# Contact resistance spread from a random number of dopants

Dear colleague,

Two contacts with the same drawn area and the same nominal doping can differ in resistance because the number of donors beneath them differs. For a tunnelling contact of area $A$, mean donor density $N$ and counting depth $w$, the standard deviation of $\ln R_c$ is

$$\sigma(\ln R_c)=\frac{K}{2N\sqrt{Aw}} ,$$

where $K$ is the coefficient in $\ln\rho_c = K N^{-1/2}+\text{constant}$. I derive $K$ first, then the spread, then the first correction to it, and finish with numbers for TiSi$_2$ on phosphorus-doped silicon.

## Premises and conventions

1. The metal fills $x<0$ and the n-type semiconductor fills $x>0$. The elementary charge $q$ is positive, $\varepsilon$ is the full permittivity (relative value times $\varepsilon_0$), and the barrier height $\Phi$ is an energy.
2. At zero bias the Fermi energy in the neutral semiconductor lies at the conduction band edge. Energies are measured from there.
3. All donors are ionised, and the depletion layer contains no mobile electrons.
4. Current is carried at the Fermi energy by tunnelling with one effective mass $m$. The transmission $T$ is the WKB exponential, and $\rho_c=\rho_0/T$ with $\rho_0$ independent of doping.
5. Current enters uniformly over the contact, so $R_c=\rho_c/A$. The area $A$, the barrier height $\Phi$ and the mass $m$ are the same in all contacts compared.
6. Donors sit independently of one another, with uniform mean density $N$. A contact with $n$ donors in the volume $Aw$ has the realised density $\tilde N=n/(Aw)$, and its barrier is that of a uniform layer of density $\tilde N$.

The logarithm of a resistance means the logarithm of its numerical value in a fixed unit. A change of unit adds a constant and leaves the standard deviation unchanged.

## Step 1: the barrier and the coefficient K

Let $U(x)$ be the electron's potential energy in a layer of density $N$. Poisson's equation for the positive donor charge gives

$$U''(x)=\frac{q^2N}{\varepsilon}.$$

At the depletion edge $x=d$ both $U$ and $U'$ vanish. Integrating twice,

$$U(x)=\frac{q^2N}{2\varepsilon}(d-x)^2 ,\qquad 0\le x\le d .$$

The condition $U(0)=\Phi$ fixes the width:

$$d(N)=\sqrt{\frac{2\varepsilon\Phi}{q^2N}} ,\qquad U(x)=\Phi\left(1-\frac{x}{d}\right)^2 .$$

For an electron at zero energy the WKB exponent $S$, defined by $T=e^{-S}$, is

$$S=\frac{2}{\hbar}\int_0^d\sqrt{2mU(x)}\,dx
=\frac{2\sqrt{2m\Phi}}{\hbar}\int_0^d\left(1-\frac{x}{d}\right)dx
=\frac{d\sqrt{2m\Phi}}{\hbar}.$$

Inserting $d(N)$ gives

$$S=\frac{K}{\sqrt N},\qquad K=\frac{2\Phi\sqrt{m\varepsilon}}{q\hbar}.$$

Since $\rho_c=\rho_0e^{S}$ by premise 4,

$$\ln\rho_c=\frac{K}{\sqrt N}+\ln\rho_0 .$$

More donors make the barrier thinner and the resistivity lower.

## Step 2: the depth in which donors are counted

I set the counting depth to the depletion width at the mean density, $w=d(N)$, and hold it fixed from one contact to the next. The barrier width of an individual contact is $d(\tilde N)$ and does vary. That variation is already contained in $K\tilde N^{-1/2}$, so it must not be entered a second time through $w$.

## Step 3: counting statistics

Consider $M$ donors placed independently and uniformly in a large volume $V$. Each falls in the counting volume with probability $p=Aw/V$. The count $n$ is binomial, with mean $Mp$ and variance $Mp(1-p)$. Let $V$ and $M$ grow at fixed $M/V=N$. Then $p\to0$, the distribution becomes Poisson, and

$$\langle n\rangle=\operatorname{Var}(n)=\mu,\qquad \mu=NAw .$$

The realised density $\tilde N=n/(Aw)$ therefore has mean $N$ and standard deviation

$$\sigma(\tilde N)=\frac{\sqrt{NAw}}{Aw}=\sqrt{\frac{N}{Aw}} .$$

## Step 4: from density to resistance

By premise 5, $\ln R_c=\ln\rho_c-\ln A$, and $\ln A$ is common to all the contacts. Fluctuations of $\ln R_c$ are thus those of $\ln\rho_c$. For a small deviation $\delta N=\tilde N-N$,

$$\delta\ln R_c=\frac{d}{dN}\left(\frac{K}{\sqrt N}\right)\delta N=-\frac{K}{2N^{3/2}}\,\delta N .$$

The minus sign says that a contact rich in donors has a low resistance. A standard deviation takes the magnitude of the slope:

$$\sigma(\ln R_c)=\frac{K}{2N^{3/2}}\sqrt{\frac{N}{Aw}}=\frac{K}{2N\sqrt{Aw}} .$$

This is the stated result. In terms of the tunnelling exponent and the mean count it reads

$$\sigma(\ln R_c)=\frac{S}{2\sqrt{\mu}} .$$

The relative count fluctuation is $1/\sqrt\mu$. The factor $S/2$ converts it into a fluctuation of $\ln R_c$.

## Step 5: how large must the count be?

The linear step can be checked by carrying the expansion further. Write $u=(n-\mu)/\mu$, so that $\tilde N=N(1+u)$ and

$$\ln R_c=S(1+u)^{-1/2}+\text{constant}
=S\left(1-\frac u2+\frac{3u^2}{8}-\frac{5u^3}{16}+\dots\right)+\text{constant}.$$

A count of zero would make $\ln R_c$ infinite, so the average is taken over contacts with $n\ge1$. The excluded case has probability $e^{-\mu}$, which vanishes faster than any power of $1/\mu$ as $\mu$ grows. The probability of $|u|>1/2$ also falls exponentially with $\mu$, while $(1+u)^{-1/2}$ cannot exceed $\sqrt\mu$ for $n\ge1$. Large deviations therefore do not disturb an expansion in powers of $1/\mu$.

The centred count has the moment generating function $\exp[\mu(e^t-1-t)]$. Its derivatives at $t=0$ give

$$\langle u^2\rangle=\frac1\mu,\qquad \langle u^3\rangle=\frac1{\mu^2},\qquad \langle u^4\rangle=\frac3{\mu^2}+\frac1{\mu^3}.$$

Through order $1/\mu^2$ the variance is

$$\frac{\operatorname{Var}(\ln R_c)}{S^2}
=\frac14\langle u^2\rangle-\frac38\langle u^3\rangle+\frac9{64}\left(\langle u^4\rangle-\langle u^2\rangle^2\right)+\frac5{16}\langle u^4\rangle .$$

The terms of order $1/\mu^2$ add up to $-\frac38+\frac9{32}+\frac{15}{16}=\frac{27}{32}$. Taking the square root,

$$\sigma(\ln R_c)=\frac{S}{2\sqrt\mu}\left[1+\frac{27}{16\mu}+O(\mu^{-2})\right].$$

The relative correction depends on the mean count and not on $S$. For the logarithm, "small fluctuations" therefore means a large mean count. Replacing $\sigma(\ln R_c)$ by the relative spread of $R_c$ itself is a further step, which requires $\sigma(\ln R_c)$ to be small as well.

How large must the mean count be before the linear result can be trusted? The plot shows $\sigma(\ln R_c)$ divided by its leading value $S/(2\sqrt\mu)$, a ratio that is the same for every $S$, from the full Poisson sum over $n\ge1$ and from the formula with the first correction. Over the range shown both curves fall towards 1 as the count grows; the full sum lies visibly above the corrected formula at the low-count end, and the two merge at large counts.

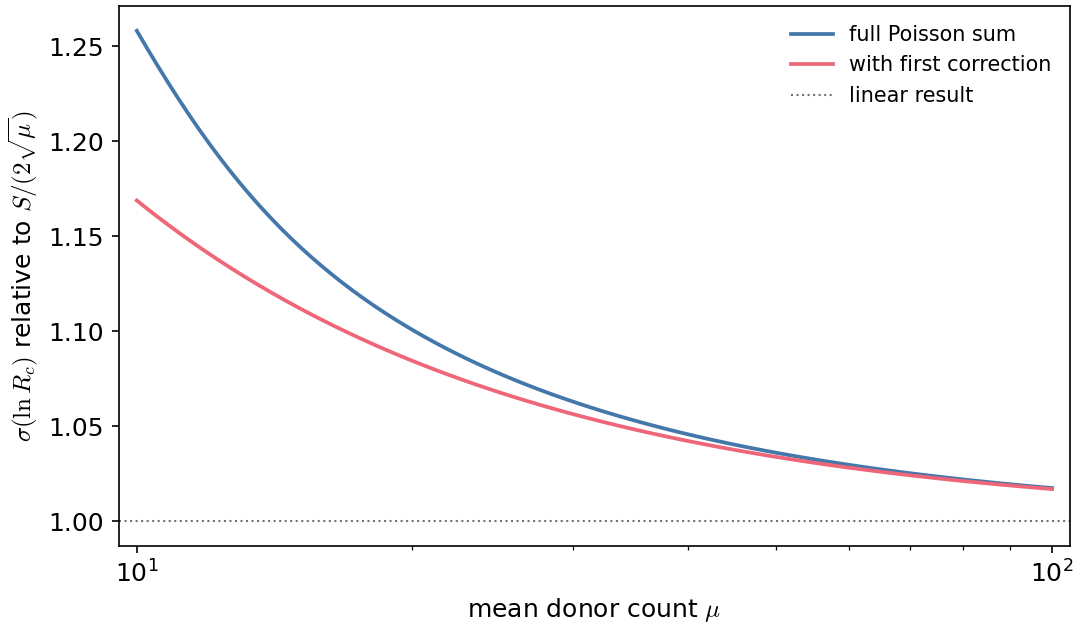

## Step 6: what if parts of the contact conduct in parallel?

Premise 6 assigns one density to the entire contact. Suppose instead that the area consists of $M_p$ equal patches of area $a=A/M_p$, each with its own density $N_i$ and its own one-dimensional barrier. Their conductances add:

$$\frac1{R_c}=\sum_{i=1}^{M_p}\frac{a}{\rho_c(N_i)} .$$

At the mean density all patches contribute equally. To first order in the deviations,

$$\delta\ln R_c=-\frac1{M_p}\sum_{i=1}^{M_p}\frac{K}{2N^{3/2}}\,\delta N_i .$$

Counts in separate patches are independent, and each $\delta N_i$ has variance $N/(aw)$. Hence

$$\operatorname{Var}(\ln R_c)=\frac{1}{M_p^2}\,M_p\,\frac{K^2}{4N^3}\,\frac{N}{aw}=\frac{K^2}{4N^2Aw},$$

because $M_pa=A$. The patch size has dropped out. The premises of this first-order result are that every patch has a large mean count $\mu/M_p$ and a small spread $\frac S2\sqrt{M_p/\mu}$ of $\ln\rho_c$.

## Step 7: scaling, and a plot for your data

At fixed $N$ and $w$ the spread scales as $A^{-1/2}$. A contact with one quarter of the area has twice the spread in $\ln R_c$. To first order the absolute spread of $R_c$ is its central value times $\sigma(\ln R_c)$. The central value scales as $1/A$, so the absolute spread scales as $A^{-3/2}$.

The doping dependence needs more care, because $w=d(N)$ changes when the nominal doping changes. Substituting $K$ and $w$ gives

$$\sigma(\ln R_c)=\frac{\Phi^{3/4}m^{1/2}\varepsilon^{1/4}}{2^{1/4}\,\hbar\,q^{1/2}\,N^{3/4}A^{1/2}} .$$

The spread falls as $N^{-1}$ if the counting depth is held fixed, and as $N^{-3/4}$ if that depth follows the depletion width.

Suppose your contacts also have an independent fluctuation of $\ln\rho_0$, with a variance $s_0^2$ that does not depend on area. Variances of independent contributions add:

$$\sigma^2(\ln R_c)=s_0^2+\frac{K^2}{4N^2w}\,\frac1A .$$

Under these premises, a plot of the measured variance against $1/A$ at one nominal doping is a straight line. Its intercept is $s_0^2$ and its slope is the dopant-number term $K^2/(4N^2w)$.

## Numerical illustration: TiSi$_2$ on Si:P

Take a contact of 10 nm by 20 nm and an ionised phosphorus density of 2 × 10²⁰ cm$^{-3}$. The relative static permittivity of silicon is 11.7, the compiled 300 K value listed by the Ioffe Institute. I assume a barrier height of 0.6 eV and a tunnelling mass of 0.3 free-electron masses. The results below belong to this model contact.

| Quantity | Value |
|---|---|
| Counting depth $w$ | 1.97 nm |
| Mean donor count $\mu=NAw$ | 78.8 |
| Tunnelling exponent $S=K/\sqrt N$ | 4.28 |
| $\sigma(\ln R_c)=K/(2N\sqrt{Aw})$ | 0.241 |
| $\sigma(\ln R_c)$ from the full Poisson sum over $n\ge1$ | 0.247 |

The correction $27/(16\mu)$ amounts to 2.1 % of the leading result. With the leading value, a contact one standard deviation above the centre in $\ln R_c$ has 1.27 times the central resistance. With four times the area at the same $N$ and $w$, $\sigma(\ln R_c)$ becomes 0.121.